Hund's J from the spin-resolved response of a site

A.1 Premises and conventions

A site is a fixed set of localised orbitals, and n↑ and n↓ are the numbers of electrons it holds with each spin. Spins are collinear. The whole system has a fixed number of electrons of each spin, and the site exchanges electrons with the rest of it. The analysis is static and linear about a reference state with occupations n↑⁰ and n↓⁰.

An external potential vσ, uniform over the site orbitals, acts on the electrons of spin σ and adds v↑n↑ + v↓n↓ to the energy. In the reference state v↑ = v↓ = 0. The energy is modelled as

E(n↑, n↓) = T(n↑, n↓) + W(n↑, n↓) + v↑n↑ + v↓n↓.   (1)

Here T is the lowest energy of non-interacting electrons, in a fixed background potential, whose site occupations are n↑ and n↓. The interaction energy W depends on the two site occupations alone. Both functions are twice continuously differentiable, and the matrices of second derivatives of T and of T + W are positive definite at the reference state.

Two response matrices are defined, with rows and columns ordered ↑, ↓:

χσσ' = ∂nσ/∂vσ', with the interaction potential free to adjust;
χ₀σσ' = ∂nσ/∂wσ', where w is the total site potential felt by the non-interacting electrons.

Matrices are written row by row, with a semicolon between rows.

A.2 The interaction matrix

For non-interacting electrons in a total potential w, the occupations minimise T + w↑n↑ + w↓n↓. Hence

∂T/∂nσ = −wσ.   (2)

Differentiation gives T″ δn = −δw, where T″ is the matrix of second derivatives. Since δn = χ₀ δw by definition,

T″ = −χ₀⁻¹.   (3)

With the interaction present, the minimum of (1) obeys

∂T/∂nσ + ∂W/∂nσ = −vσ.   (4)

Comparison with (2) shows that wσ = vσ + ∂W/∂nσ, so ∂W/∂nσ is the interaction potential. Differentiation of (4) gives (T″ + W″) δn = −δv, and therefore

T″ + W″ = −χ⁻¹.   (5)

Subtracting (3) from (5) gives

f ≡ W″ = χ₀⁻¹ − χ⁻¹.   (6)

Thus fσσ' = ∂²W/∂nσ∂nσ', and f↑↓ = f↓↑ because the mixed derivatives of W are continuous. By (3) and (5), positive definite second derivatives make χ₀ and χ negative definite.

A.3 Curvatures in number and moment

Let n = n↑ + n↓ and m = n↑ − n↓. Then n↑ = (n + m)/2 and n↓ = (n − m)/2, so the chain rule gives

∂/∂n = (∂/∂n↑ + ∂/∂n↓)/2,   ∂/∂m = (∂/∂n↑ − ∂/∂n↓)/2.

Applying these operators twice to W yields

∂²W/∂n² = (f↑↑ + f↑↓ + f↓↑ + f↓↓)/4 ≡ U,   (7)
∂²W/∂m² = (f↑↑ − f↑↓ − f↓↑ + f↓↓)/4 ≡ −J,   (8)
∂²W/∂n∂m = (f↑↑ − f↓↓)/4 ≡ K.   (9)

U is the interaction curvature in the number at fixed moment. J is minus the interaction curvature in the moment at fixed number. A positive J therefore means that W curves downwards as the moment changes.

Solving (7) to (9) for the entries of f gives

f↑↑ = U − J + 2K,   f↓↓ = U − J − 2K,   f↑↓ = f↓↑ = U + J.   (10)

The mean of the two like-spin interactions is U − J. Each of them separately equals U − J when K = 0.

Equation (10) also fixes the relation to another parametrisation. Suppose that the opposite-spin interaction is called A and both like-spin interactions are A − j. Then (7) and (8) give U = A − j/2 and J = j/2. The parameter j is twice the J defined here, and the two must not be interchanged.

A.4 The α and β perturbations

Set v↑ = α + β and v↓ = α − β. The perturbation energy becomes

v↑n↑ + v↓n↓ = αn + βm,

so α is conjugate to the number and β to the moment. With S = [1, 1; 1, −1], the column (n, m) is S times the column (n↑, n↓), and the column (v↑, v↓) is S times the column (α, β). The response of (n, m) to (α, β) is therefore

R = S χ S.   (11)

Its entries, with χ↑↓ = χ↓↑, are

Rnn = ∂n/∂α = χ↑↑ + 2χ↑↓ + χ↓↓,
Rmm = ∂m/∂β = χ↑↑ − 2χ↑↓ + χ↓↓,
Rnm = ∂n/∂β = ∂m/∂α = χ↑↑ − χ↓↓.

The matrix R₀ = S χ₀ S has the same form. Because S² is twice the unit matrix, S⁻¹ = S/2 and R⁻¹ = S χ⁻¹ S/4. Equations (6) to (9) then give

R₀⁻¹ − R⁻¹ = S f S/4 = [U, K; K, −J].   (12)

Nonmagnetic state. If the reference state and the functions T and W are unchanged by exchange of the two spin directions, then χ↑↑ = χ↓↓ and χ₀↑↑ = χ₀↓↓. Both off-diagonal responses vanish: α changes n alone and β changes m alone, to first order. The matrices in (12) are diagonal, so K = 0 and

U = 1/R₀nn − 1/Rnn,   J = 1/Rmm − 1/R₀mm.   (13)

Magnetic state. Without that symmetry, Rnm and R₀nm can differ from zero, and the full inverse is needed. Its moment entry has a direct meaning. Apply dβ together with the dα that keeps the number fixed:

0 = dn = Rnn dα + Rnm dβ, hence dα = −(Rnm/Rnn) dβ.

The moment then changes by dm = Rnm dα + Rmm dβ = X dβ, with

X = Rmm − Rnm²/Rnn.   (14)

The inverse of a symmetric 2×2 matrix has the moment entry

(R⁻¹)mm = Rnn/(Rnn Rmm − Rnm²) = 1/X.

With X₀ formed in the same way from R₀, the moment entry of (12) becomes

J = 1/X − 1/X₀.   (15)

Equation (15) replaces the second part of (13) and reduces to it when the off-diagonal responses vanish. X and X₀ are negative, because the inverse of a negative definite matrix has negative diagonal entries. A positive J therefore means |X| > |X₀|: the interaction enhances the moment response at fixed number.

Using (13) in a magnetic state gives a different quantity, J' = 1/Rmm − 1/R₀mm. Since 1/X − 1/Rmm = Rnm²/(Rmm det R), the difference is

J − J' = Rnm²/(Rmm det R) − R₀nm²/(R₀mm det R₀).   (16)

A.5 Illustration: a model Mn 3d site in an MnO barrier layer

Consider a model of a spin-polarised Mn 3d site in an MnO barrier layer beside a metal line. Its response coefficients are assumed, so the resulting U and J belong to the model.

For non-interacting electrons with a fixed number of each spin, a potential on one spin leaves the other spin unchanged. Thus χ₀↑↓ = χ₀↓↑ = 0. The assumed remaining entries are

χ₀↑↑ = −0.10 eV⁻¹,   χ₀↓↓ = −0.20 eV⁻¹,
χ↑↑ = −0.091 eV⁻¹,   χ↓↓ = −0.128 eV⁻¹,   χ↑↓ = χ↓↑ = 0.050 eV⁻¹.

With D = χ↑↑χ↓↓ − χ↑↓², equation (6) reads

f↑↑ = 1/χ₀↑↑ − χ↓↓/D = 3.99 eV,
f↓↓ = 1/χ₀↓↓ − χ↑↑/D = 4.95 eV,
f↑↓ = f↓↑ = χ↑↓/D = 5.47 eV.

Equations (7) to (9) give

U = 4.97 eV,   J = 0.498 eV,   K = −0.239 eV.

The mean like-spin interaction is U − J = 4.47 eV, and the opposite-spin interaction is U + J = 5.47 eV.

The fixed-number route gives the same J. From (14), X = −0.307 eV⁻¹ and X₀ = −0.267 eV⁻¹, and (15) then yields J = 0.498 eV.

The decoupled formula (13) would instead give J' = 0.199 eV, less than half of J. For this magnetic site the coupling between number and moment must therefore be kept, and the model's Hund parameter is J = 0.498 eV.

The plot below shows J from (15) when the model's off-diagonal responses Rnm and R₀nm are both multiplied by a factor s, with Rnn = −0.119 eV⁻¹, Rmm = −0.319 eV⁻¹ and R₀nn = R₀mm = −0.300 eV⁻¹ held fixed. The decoupled J' contains only diagonal responses and stays at 0.199 eV. J equals it at s = 0 and rises with the coupling, reaching 0.498 eV at the model site, s = 1.

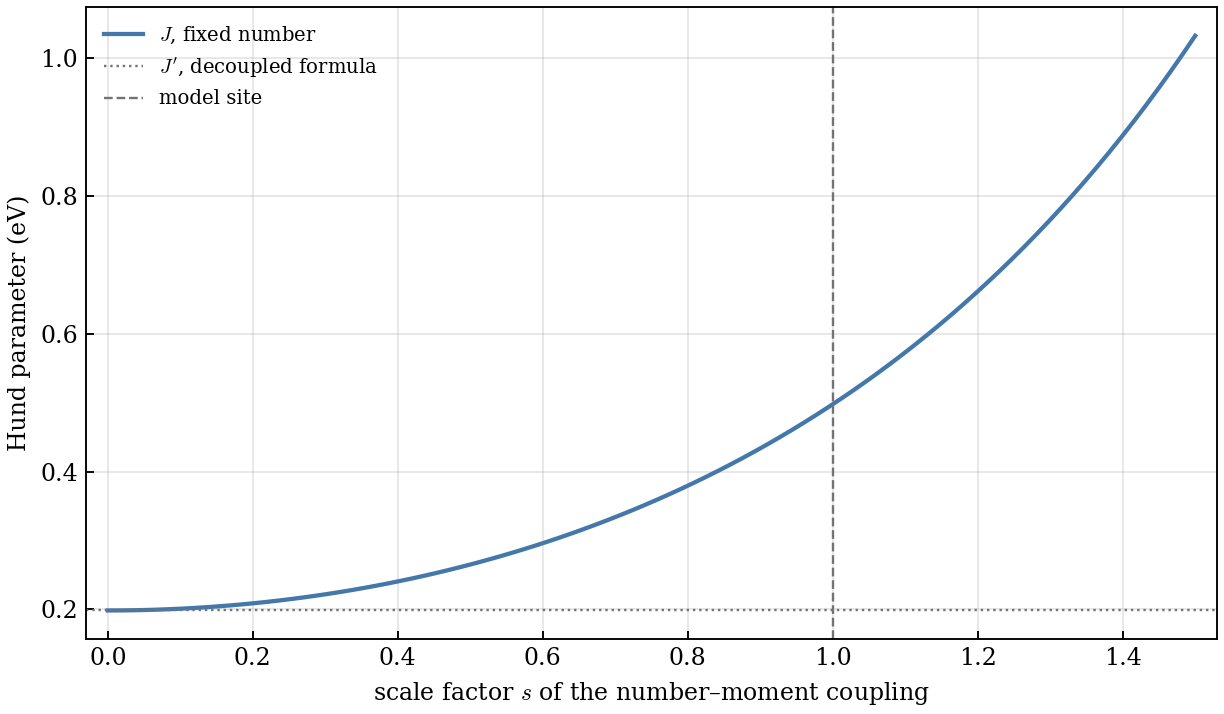

